\section*{Comments on the orifice-flow calibration pressure}

A known gas throughput $Q$ enters chamber 1, passes a circular orifice of radius $a$ and length $L$ into chamber 2, and leaves through a pump of speed $S$. The steady pressure in chamber 1, which calibrates a gauge mounted there, is
\begin{equation}
p_1=Q\left(\frac1C+\frac1S\right)=\frac{Q}{C\,(1-1/R)},\qquad R=\frac{p_1}{p_2},
\label{result}
\end{equation}
with the orifice conductance, to first order in $L/a$,
\begin{equation}
C=\frac{\pi a^2\bar c}{4}\left(1-\frac{L}{2a}\right),\qquad \bar c=\sqrt{\frac{8kT}{\pi m}} .
\label{cond}
\end{equation}
Here $m$ is the molecular mass, $k$ the Boltzmann constant and $\bar c$ the mean molecular speed.

\paragraph{Comment 1. The premises.}
(i) The gas is ideal, and both chambers and the orifice wall have the temperature $T$. (ii) Molecules do not collide with one another while they cross the orifice. (iii) The gas arriving at each mouth of the orifice is Maxwellian and isotropic, with the density $n_i=p_i/kT$ of its chamber. (iv) The cylindrical orifice wall holds no molecules back and re-emits them by the cosine law. (v) The pump removes the throughput $Sp_2$, so $S$ is referred to chamber 2 and includes any duct between that chamber and the pump. (vi) Until Comment 8, the feed is the sole source of gas.

\paragraph{Comment 2. What is conserved when ``$Q$ is known''.}
The conserved quantity is the number of molecules per unit time, $\dot N$. Throughput is this rate in pressure--volume units,
\begin{equation}
Q=kT\dot N .
\label{through}
\end{equation}
If a flowmeter at temperature $T_f$ reports $Q_f=kT_f\dot N$, equal $\dot N$ gives $Q=Q_fT/T_f$. This $Q$, referred to the chamber temperature, belongs in (\ref{result}).

\paragraph{Comment 3. Where the factor $\bar c/4$ comes from.}
Let $v_z$ be the velocity component towards the orifice plane. Molecules with $v_z>0$ arrive at a rate proportional to $v_z$, so the arrival rate per unit area is
\begin{equation}
\nu=n\int_0^\infty v_z\sqrt{\frac{m}{2\pi kT}}\;
e^{-mv_z^2/2kT}\,dv_z
=n\sqrt{\frac{kT}{2\pi m}} .
\label{flux}
\end{equation}
The mean of the speed over the Maxwell distribution is
\begin{equation}
\bar c=4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}\int_0^\infty v^3e^{-mv^2/2kT}\,dv
=\sqrt{\frac{8kT}{\pi m}} ,
\end{equation}
and comparison gives $\nu=n\bar c/4$. At an angle $\theta$ to the normal the arrival rate carries the factor $v\cos\theta$, so molecules enter the mouth with a cosine distribution of directions. This is the distribution that premise (iv) gives to molecules leaving the wall.

\paragraph{Comment 4. A bound on repeated wall hits.}
Write $\ell=L/a$ and take $\ell<1$. Consider a molecule leaving a point of the orifice wall. A second wall point, displaced by the azimuth $\varphi$ and the axial distance $u$, lies at the distance $r$ with
\begin{equation}
r^2=2a^2(1-\cos\varphi)+u^2 .
\end{equation}
The flight line makes the same angle with the inward normal at both points, and its cosine is $a(1-\cos\varphi)/r$. The cosine law assigns to an area element the probability $\cos\theta_1\cos\theta_2\,dA/(\pi r^2)$. With $dA=a\,d\varphi\,du$, the probability per unit axial length of landing at $u$ is
\begin{equation}
K(u)=\int_0^{2\pi}\frac{a^3(1-\cos\varphi)^2}{\pi r^4}\,d\varphi
\le\int_0^{2\pi}\frac{d\varphi}{4\pi a}=\frac1{2a},
\label{kernel}
\end{equation}
because $r^2\ge2a^2(1-\cos\varphi)$. The wall has length $L$, so the probability $w$ that the next flight ends on the wall again satisfies
\begin{equation}
w\le\frac{L}{2a}=\frac{\ell}{2}
\label{wbound}
\end{equation}
for every starting point. After $j$ flights the probability of having stayed inside is at most $(\ell/2)^j$. This tends to zero, so every molecule leaves with probability one.

\paragraph{Comment 5. Why the thickness correction is $L/(2a)$ and not $L/a$.}
Let $s$ be the probability that an entering molecule strikes the wall before it reaches the far mouth. Find $s$ by setting the two chamber pressures equal for a moment. The gas is then in equilibrium, and each unit area of wall or mouth receives and emits $\nu$. Arrivals on the wall come from the two mouths and from the wall itself:
\begin{equation}
2\pi aL\,\nu=2\,\pi a^2 s\,\nu+2\pi aL\,\bar w\,\nu ,
\end{equation}
where $\bar w$ is the average of $w$ over the wall. Hence
\begin{equation}
s=\ell(1-\bar w),\qquad \ell\left(1-\frac{\ell}{2}\right)\le s\le\ell .
\label{first}
\end{equation}
The probability $s$ depends on geometry and on the cosine law, so it keeps this value when the pressures differ.

A molecule that has struck the wall may still get through. Cosine emission from the wall is symmetric under reversal of the axial direction, so half of the molecules start towards each mouth. Those that start towards a given mouth leave there unless they hit the wall again. The probability of leaving through that mouth on the first flight is therefore at least $1/2-\ell/2$. This holds for both mouths, and leaving is certain, so the probability $b$ of eventually returning through the entrance obeys
\begin{equation}
\frac12-\frac{\ell}{2}\le b\le\frac12+\frac{\ell}{2}.
\label{return}
\end{equation}
The total returned fraction $B$ is $s$ times an average of $b$. From (\ref{first}) and (\ref{return}),
\begin{equation}
\frac{\ell}{2}\left(1-\frac{\ell}{2}\right)(1-\ell)\le B\le\frac{\ell}{2}(1+\ell).
\end{equation}
The lower limit falls short of $\ell/2$ by $3\ell^2/4-\ell^3/4$, and the upper limit exceeds it by $\ell^2/2$. The transmission probability $W=1-B$ therefore satisfies
\begin{equation}
\left|\,W-\left(1-\frac{\ell}{2}\right)\right|\le\frac{3\ell^2}{4}.
\label{trans}
\end{equation}
To first order a fraction $L/a$ strikes the wall and half of it returns. That half is the correction in (\ref{cond}).

\paragraph{Comment 6. Why the flow depends on the pressure difference.}
No collisions couple the two opposing streams, so their rates subtract. Exchange of the two mouths leaves the cylinder unchanged, so both streams have the same $W$. The net number rate is
\begin{equation}
\dot N=\pi a^2\,\frac{\bar c}{4}\,W\,(n_1-n_2).
\end{equation}
Multiplication by $kT$ and $p_i=n_ikT$ give
\begin{equation}
Q=C(p_1-p_2),\qquad C=\frac{\pi a^2\bar c}{4}\,W ,
\label{orifice}
\end{equation}
and (\ref{trans}) turns this $C$ into (\ref{cond}). The conductance contains no pressure. It varies with the gas as $m^{-1/2}$ and with temperature as $T^{1/2}$.

\paragraph{Comment 7. From two balances to the two forms.}
In the steady state the same $Q$ crosses the orifice and enters the pump:
\begin{equation}
Q=C(p_1-p_2),\qquad Q=Sp_2 .
\label{balance}
\end{equation}
The second equation gives $p_2=Q/S$. Inserted in the first, it gives
\begin{equation}
p_1=\frac QC+p_2=Q\left(\frac1C+\frac1S\right).
\end{equation}
Division by $p_2$ gives
\begin{equation}
R=\frac{p_1}{p_2}=1+\frac SC>1 .
\label{ratio}
\end{equation}
For the second form, put $p_2=p_1/R$ in the orifice equation:
\begin{equation}
Q=Cp_1\left(1-\frac1R\right)\quad\Longrightarrow\quad p_1=\frac{Q}{C(1-1/R)} .
\end{equation}
This form needs no value of $S$. If the readings on both sides are proportional to pressure with the same factor, that factor cancels in $R$, so no absolute calibration enters. Omission of the pump term leaves $Q/C=p_1(1-1/R)$, which is too low by the fraction $1/R$ of $p_1$.

\paragraph{Comment 8. Background gas: which ratio is $R$?}
Replace premise (vi) by constant additional sources $q_1$ and $q_2$ of the same gas in the two chambers, such as outgassing. The balances become
\begin{equation}
Q+q_1=C(p_1-p_2),\qquad Q+q_1+q_2=Sp_2 ,
\end{equation}
with the solution
\begin{equation}
p_1=\frac{Q+q_1}{C}+\frac{Q+q_1+q_2}{S},\qquad p_2=\frac{Q+q_1+q_2}{S}.
\label{background}
\end{equation}
Subtraction of the values at $Q=0$ removes $q_1$ and $q_2$:
\begin{equation}
\Delta p_1=Q\left(\frac1C+\frac1S\right),\qquad \Delta p_2=\frac QS .
\end{equation}
Result (\ref{result}) thus holds for the pressure increments, with $R=\Delta p_1/\Delta p_2$. The ratio of the unsubtracted pressures is
\begin{equation}
\frac{p_1}{p_2}=1+\frac SC\,\frac{Q+q_1}{Q+q_1+q_2},
\end{equation}
which lies below $1+S/C$ when $q_2>0$.

\paragraph{Comment 9. Two forms, two error budgets.}
Logarithmic differentiation of the first form, with $Q$ fixed and (\ref{ratio}) inserted, gives
\begin{equation}
\frac{\partial\ln p_1}{\partial\ln S}=-\frac{C}{S+C}=-\frac1R,\qquad
\frac{\partial\ln p_1}{\partial\ln C}=-\frac{S}{S+C}=-\left(1-\frac1R\right).
\end{equation}
The second form gives
\begin{equation}
\frac{\partial\ln p_1}{\partial\ln R}=-\frac1{R-1},\qquad
\frac{\partial\ln p_1}{\partial\ln C}=-1 .
\label{sens}
\end{equation}
The two derivatives with respect to $C$ differ because the first holds $S$ fixed and the second holds $R$ fixed. A large $R$ suppresses errors of $S$ and of $R$, but not errors of $C$.

\paragraph{Comment 10. When is the state steady?}
Let the chambers have volumes $V_1$ and $V_2$. Deviations $x_1,x_2$ from the steady pressures obey
\begin{equation}
V_1\dot x_1=-C(x_1-x_2),\qquad V_2\dot x_2=C(x_1-x_2)-Sx_2 .
\end{equation}
The rate matrix has negative trace and the positive determinant $CS/(V_1V_2)$. Its off-diagonal elements are both positive, so its eigenvalues are real, and with these signs both are negative. The deviations decay with two time constants $\tau_1,\tau_2$, whose sum is minus the trace divided by the determinant:
\begin{equation}
\tau_1+\tau_2=\frac{V_2}{S}+V_1\left(\frac1C+\frac1S\right).
\label{tau}
\end{equation}
Both are positive, so each is shorter than this sum.

\paragraph{Comment 11. Numbers for argon through a 5 mm orifice.}
Argon serves as the calibration gas, with molecular mass 39.95 amu, at 296 K. The orifice diameter is 5 mm, and the throughput, referred to the chamber temperature, is 10 Pa\,cm$^3$/s. The model assumes an orifice length of 0.05 mm, a pump speed of 0.1 m$^3$/s, and volumes of 0.02 m$^3$ for chamber 1 and 0.02 m$^3$ for chamber 2. Background sources are set to zero.

The mean speed is 396.1 m/s and $\ell$ is 0.0200. Equation (\ref{cond}) gives $C$ = 1925 cm$^3$/s, and (\ref{ratio}) gives $R$ = 52.95. The two parts of the calibration pressure are $Q/C$ = 5.195 mPa and $Q/S$ = 0.1000 mPa. Their sum is
\[
p_1=Q\left(\frac1C+\frac1S\right),
\]
with the value 5.295 mPa. Omission of the pump term would lower it by 1.89 per cent.

The full calibration pressure $p_1$ is compared with its two parts, $Q/C$ and $Q/S$, as the pump speed $S$ varies, for argon at 296 K with $Q$ = 10 Pa\,cm$^3$/s and an orifice of diameter 5 mm and length 0.05 mm. The two parts are equal at $S=C$, where $p_1$ is twice either of them. At larger $S$ the pressure approaches $Q/C$, and at smaller $S$ it approaches $Q/S$.

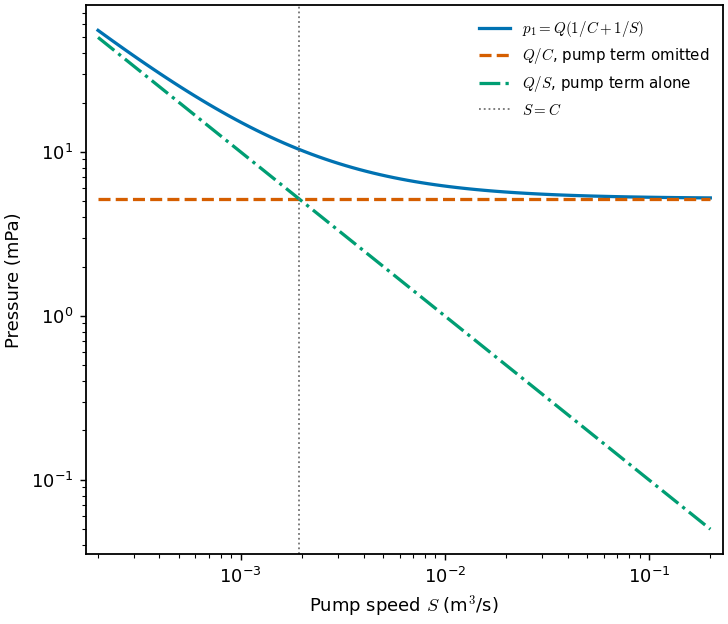

The bound (\ref{trans}) limits the effect of the higher orders in $\ell$: they change $p_1$ by at most 0.030 per cent. If the measured $R$ were too high by an assumed 5 per cent, the second form would give a pressure too low by 0.092 per cent. By (\ref{tau}), each settling time constant is shorter than 10.8 s.

Premise (ii) can be checked for a hard-sphere gas with an assumed collision diameter $d$ of 0.4 nm. Its mean free path in chamber 1 is $kT/(\sqrt2\,\pi d^2p_1)$ = 1.09 m, more than one hundred orifice diameters. For this model the calibration pressure is 5.295 mPa.